# Interaction of two adatoms through a surface band: Co on Cu(111)

## 1. Premises and conventions

I want the energy of a pair of adatoms as a function of their distance $d$, as far as it comes from the electrons of a surface band that both adatoms scatter. For Co on Cu(111) I use a model with these premises.

- The surface electrons are independent particles in two dimensions with $H_0=-\hbar^2\nabla^2/2m$. Energies $\varepsilon$ are counted from the band bottom, and the band is filled up to $\varepsilon_F=\hbar^2q_F^2/2m>0$.
- The temperature is zero, and a reservoir holds the chemical potential at $\varepsilon_F$.
- The adatoms are identical, elastic scatterers that act on the s-wave alone and do not depend on spin. Both spin directions are counted.
- Every other interaction between the adatoms (through bulk electrons, strain or charge) is left out.

An s-wave scatterer at $\mathbf R_i$ is represented by

$$V_i=v\,|u_i\rangle\langle u_i| ,$$

where $v$ is real and $u_i(\mathbf r)=u(|\mathbf r-\mathbf R_i|)$ is real, smooth, and zero beyond a radius $a$. I normalise it by $\int u\,d^2r=1$ and take $d>2a$, so the scatterers do not overlap.

I write $G_0(\varepsilon)=(\varepsilon-H_0)^{-1}$. At real energies it is the retarded limit, approached from $\mathrm{Im}\,\varepsilon>0$. The wave number is $q=\sqrt{2m\varepsilon}/\hbar$ with $\mathrm{Im}\,q\ge0$.

## 2. The free propagator

The propagator $g(r;\varepsilon)$ obeys $(\nabla^2+q^2)g=(2m/\hbar^2)\,\delta(\mathbf r)$ and must be an outgoing wave. It is therefore a multiple of $H_0(qr)$, where $H_0=J_0+iY_0$ is the Hankel function of the first kind. Near the origin $H_0(qr)$ behaves as $(2i/\pi)\ln r$, and $\nabla^2\ln r=2\pi\delta(\mathbf r)$. So $(\nabla^2+q^2)H_0(qr)=4i\,\delta(\mathbf r)$, and

$$g(r;\varepsilon)=-\frac{im}{2\hbar^2}\,H_0(qr).$$

I also need matrix elements with the functions $u_i$. Let $f$ solve $(\nabla^2+q^2)f=0$ in a disk. Its angular average about the centre is a regular, rotationally symmetric solution of the same equation, hence $f(\text{centre})\,J_0(qr)$. Applying this first in one disk and then in the other gives

$$\langle u_1|G_0|u_2\rangle=\hat u(q)^2\,g(d;\varepsilon),\qquad \hat u(q)=\int u(r)J_0(qr)\,d^2r .$$

## 3. One scatterer: t and the phase shift

For a single scatterer, I sum the series $V+VG_0V+\dots$ in closed form:

$$T=|u\rangle\,\frac{v}{1-vg_0}\,\langle u|,\qquad g_0(\varepsilon)=\langle u|G_0|u\rangle .$$

An incident wave $J_0(qr)$ then becomes, outside the radius $a$,

$$\psi=J_0(qr)+t(\varepsilon)\,g(r;\varepsilon),\qquad t=\frac{v\,\hat u^2}{1-vg_0}.$$

Set $tg=C\,H_0(qr)$ and use $J_0=\tfrac12(H_0+H_0^*)$ for real $q$. This gives

$$\psi=\tfrac12\left[H_0^*+(1+2C)H_0\right].$$

The scatterer is elastic, so the outgoing flux equals the incoming flux and $|1+2C|=1$. I define the phase shift by $1+2C=e^{2i\delta}$. Then $C=ie^{i\delta}\sin\delta$, and comparison with $g$ yields

$$t=-\frac{2\hbar^2}{m}\,e^{i\delta}\sin\delta .$$

With this convention, a weak attraction ($v<0$) has $\delta>0$.

## 4. Two scatterers: change in the number of states

Let $V=V_1+V_2$ and $G=(\varepsilon-H_0-V)^{-1}$. Differentiating the determinant with $dG_0/d\varepsilon=-G_0^2$ and using the cyclic property of the trace, I get

$$\frac{d}{d\varepsilon}\ln\det(1-G_0V)=\mathrm{Tr}\,(G-G_0).$$

The density of states per spin is $-(1/\pi)\,\mathrm{Im\,Tr}\,G$. I integrate its change from $\varepsilon=-\infty$, where $G_0V$ vanishes and the logarithm is zero:

$$\Delta N(\varepsilon)=-\frac1\pi\,\mathrm{Im}\ln\det(1-G_0V).$$

Since $V$ acts through two functions only, the determinant is that of a $2\times2$ matrix with diagonal elements $1-vg_0$ and off-diagonal elements $-v\hat u^2g(d)$:

$$\det(1-G_0V)=(1-vg_0)^2\,D,\qquad D(\varepsilon)=1-t^2\,g(d;\varepsilon)^2 .$$

The first factor belongs to two isolated scatterers. It does not depend on $d$ and drops out of the interaction. What remains is $\Delta N_{\rm int}=-(1/\pi)\,\mathrm{Im}\ln D$ per spin.

## 5. The interaction energy

At fixed chemical potential the relevant energy is the grand potential, which at zero temperature is the sum of $\varepsilon-\varepsilon_F$ over filled states. With two spins,

$$E(d)=2\int_{-\infty}^{\varepsilon_F}(\varepsilon-\varepsilon_F)\,\frac{d\Delta N_{\rm int}}{d\varepsilon}\,d\varepsilon .$$

I integrate by parts. The boundary term vanishes at the top because of the factor $\varepsilon-\varepsilon_F$, and at the bottom because $\Delta N_{\rm int}$ is zero below all levels. Hence

$$E(d)=\frac2\pi\,\mathrm{Im}\int_{-\infty}^{\varepsilon_F}\ln D(\varepsilon)\,d\varepsilon .$$

The integral starts below the band, so it includes any bound levels that the scatterers pull out of it.

## 6. Turning the path of integration

At the band bottom $qd$ is zero, and a large-distance form of $H_0$ cannot be used there. I avoid this region by moving the path into the upper half of the complex energy plane.

The move is allowed for two reasons.

1. **No singularities.** A zero of $\det(1-G_0V)$ at a complex energy would be a complex eigenvalue of the Hermitian operator $H_0+V$, which does not exist. The same holds for $1-vg_0$ with one scatterer. So $\ln D$ is analytic for $\mathrm{Im}\,\varepsilon>0$.
2. **No contribution from far away.** From $|J_0(z)|\le e^{|\mathrm{Im}\,z|}$ I have $|\hat u|\le \text{const}\times e^{a\,\mathrm{Im}\,q}$, while $g(d)$ decays as $e^{-d\,\mathrm{Im}\,q}$. On the large arc from the negative real axis to the vertical line above $\varepsilon_F$, $\mathrm{Im}\,q$ grows as $|\varepsilon|^{1/2}$ and $g_0\to0$. Since $d>2a$, $\ln D$ decays exponentially in $|\varepsilon|^{1/2}$, which outweighs the length of the arc.

The path now comes down the line $\varepsilon=\varepsilon_F+i\eta$ from $\eta=\infty$ to $\eta=0$. With $d\varepsilon=i\,d\eta$,

$$E(d)=-\frac2\pi\,\mathrm{Re}\int_0^\infty\ln D(\varepsilon_F+i\eta)\,d\eta .$$

No large-distance approximation has been made so far.

## 7. Large distance

Let $q_Fd\gg1$, with the scatterer kept fixed and $t$ smooth at $\varepsilon_F$. On the vertical line $|q|\ge q_F$, so $|qd|$ is large everywhere, and I may use

$$H_0(qd)^2=\frac{2}{\pi qd}\,e^{2iqd-i\pi/2}\left[1+O\!\left(\frac1{qd}\right)\right].$$

Near the Fermi energy, with $v_F=\hbar q_F/m$,

$$q=q_F+\frac{i\eta}{\hbar v_F}+O(\eta^2),\qquad e^{2iqd}\simeq e^{2iq_Fd}\,e^{-2\eta d/\hbar v_F}.$$

The integrand is thus confined to $\eta$ of order $\hbar v_F/2d$. This range shrinks as $1/d$, so replacing $t$ and the prefactor $1/q$ by their values at $\varepsilon_F$ costs a relative error of order $1/d$. The $\eta^2$ term in the exponent is of order $d\,\eta^2\sim1/d$, the same order.

With $\delta_F=\delta(\varepsilon_F)$, section 3 gives $t^2g^2=-e^{2i\delta_F}\sin^2\delta_F\,H_0^2$. This is small, of order $1/(q_Fd)$, so I expand the logarithm to first order:

$$\ln D\simeq-i\,\frac{2\sin^2\delta_F}{\pi q_Fd}\,e^{2i(q_Fd+\delta_F)}\,e^{-2\eta d/\hbar v_F}.$$

The integral over $\eta$ contributes the factor $\hbar v_F/2d$. Since $\mathrm{Re}(-ie^{i\theta})=\sin\theta$,

$$E(d)\simeq-\frac2\pi\cdot\frac{\hbar v_F}{2d}\cdot\frac{2\sin^2\delta_F}{\pi q_Fd}\,\sin(2q_Fd+2\delta_F).$$

Finally $\hbar v_F=2\varepsilon_F/q_F$, which gives the result:

$$\boxed{E(d)=-\varepsilon_F\left(\frac{2\sin\delta_F}{\pi}\right)^2\frac{\sin(2q_Fd+2\delta_F)}{(q_Fd)^2}+O\!\left(\frac{\varepsilon_F}{(q_Fd)^3}\right)}$$

Negative $E$ means that the pair is lower in energy than two adatoms far apart.

## 8. What the formula says

The sine repeats when $d$ grows by $\pi/q_F$, half the Fermi wavelength $2\pi/q_F$. The envelope falls as $1/d^2$. The phase shift enters twice: it sets the strength through $\sin^2\delta_F$ and shifts the pattern along $d$.

For the minima of the leading term I write $x=q_Fd$ and $\theta=2x+2\delta_F$. The derivative of $-\sin\theta/x^2$ vanishes when $\tan\theta=x$. The solutions with $\sin\theta>0$ are the minima, because there $x\cos\theta-\sin\theta$ falls through zero. So the minima obey

$$2q_Fd+2\delta_F=2\pi n+\arctan(q_Fd),\qquad n\ \text{integer}.$$

As $d$ grows the arctangent tends to $\pi/2$, and the spacing of the minima tends to $\pi/q_F$.

## 9. A closed model for finite distance

To compare the leading term with the complete integral I need $t$ away from $\varepsilon_F$. I let $a\to0$ and adjust $v$ so that $t(\varepsilon_F)$ stays fixed. Then $\hat u\to1$ and $1/t=1/v-g_0$, so differences of $1/t$ come from $g_0$ alone. The small-argument form of $H_0$ gives

$$g_0(\varepsilon)-g_0(\varepsilon_F)\to\lim_{r\to0}\left[g(r;\varepsilon)-g(r;\varepsilon_F)\right]=\frac{m}{\pi\hbar^2}\ln\frac q{q_F}.$$

With $e^{i\delta}\sin\delta=1/(\cot\delta-i)$ it follows that

$$D=1+\left[\frac{H_0(qd)}{\cot\delta_F-i+(2/\pi)\ln(q/q_F)}\right]^2 .$$

This expression also lets me check the turned path. A single scatterer has a bound level at $q=i\kappa$ with $\kappa=q_F\,e^{-(\pi/2)\cot\delta_F}$, where the denominator vanishes. For the pair, $D=0$ at $q=i\kappa_\pm$, with

$$K_0(\kappa_\pm d)=\pm\ln(\kappa_\pm/\kappa),$$

where $K_0$ is the modified Bessel function. Both levels exist if $\kappa d>2e^{-\gamma}$, with $\gamma$ Euler's constant. The integral along the real axis then reads

$$E(d)=-\frac{\hbar^2}{m}\left(\kappa_+^2+\kappa_-^2-2\kappa^2\right)+\frac2\pi\int_0^{\varepsilon_F}\mathrm{Im}\ln D\,d\varepsilon .$$

The first term is the shift of the bound levels, counted for two spins. The second belongs to the band. The two single levels are replaced by two pair levels, so $\Delta N_{\rm int}$ is back at zero at the band bottom, and the logarithm starts there with zero phase.

## 10. Numbers for a model of Co on Cu(111)

For the surface band I take an assumed effective mass of 0.4 free-electron masses and an assumed Fermi energy of 0.4 eV above the band bottom. For the adatom I take an assumed phase shift $\delta_F$ of 0.3 $\pi$. The energies and lengths below are those of this model.

The Fermi wave number is

$$q_F=\frac{\sqrt{2m\varepsilon_F}}{\hbar},$$

which comes to 2.05 nm⁻¹. The period $\pi/q_F$ is 1.53 nm.

I place the two adatoms 3 nm apart. The steps are:

| Quantity | Value |
|---|---|
| $q_Fd$ | 6.15 |
| $(2\sin\delta_F/\pi)^2$ | 0.265 |
| $\sin(2q_Fd+2\delta_F)$ | 0.999 |
| $E(d)$, leading term | −2.80 meV |

The sign is negative, so at this distance the model pair attracts. The minimum of the leading term with $n=2$ lies at 2.95 nm.

For the same parameters and distance, the complete integral of section 9 gives −2.917 meV along the vertical line and −2.917 meV along the real axis with the bound levels included. The ratio of the complete energy to the leading term is 1.04.

The large-distance step of section 7 replaces the complete integral by its leading term, and both are plotted here against $d$ for an effective mass of 0.4 free-electron masses, $\varepsilon_F$ = 0.4 eV and $\delta_F$ = 0.3 $\pi$. For the curve, the integral along the vertical line is evaluated with a four-point Gauss–Laguerre rule. Both energies alternate between attraction and repulsion with a shrinking amplitude, and the two curves draw together as $d$ grows.

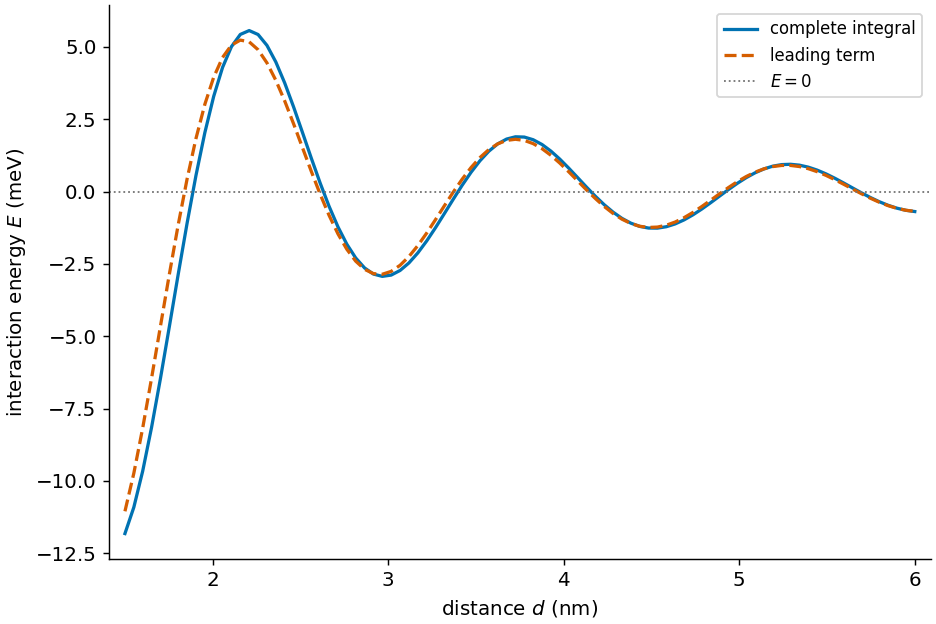

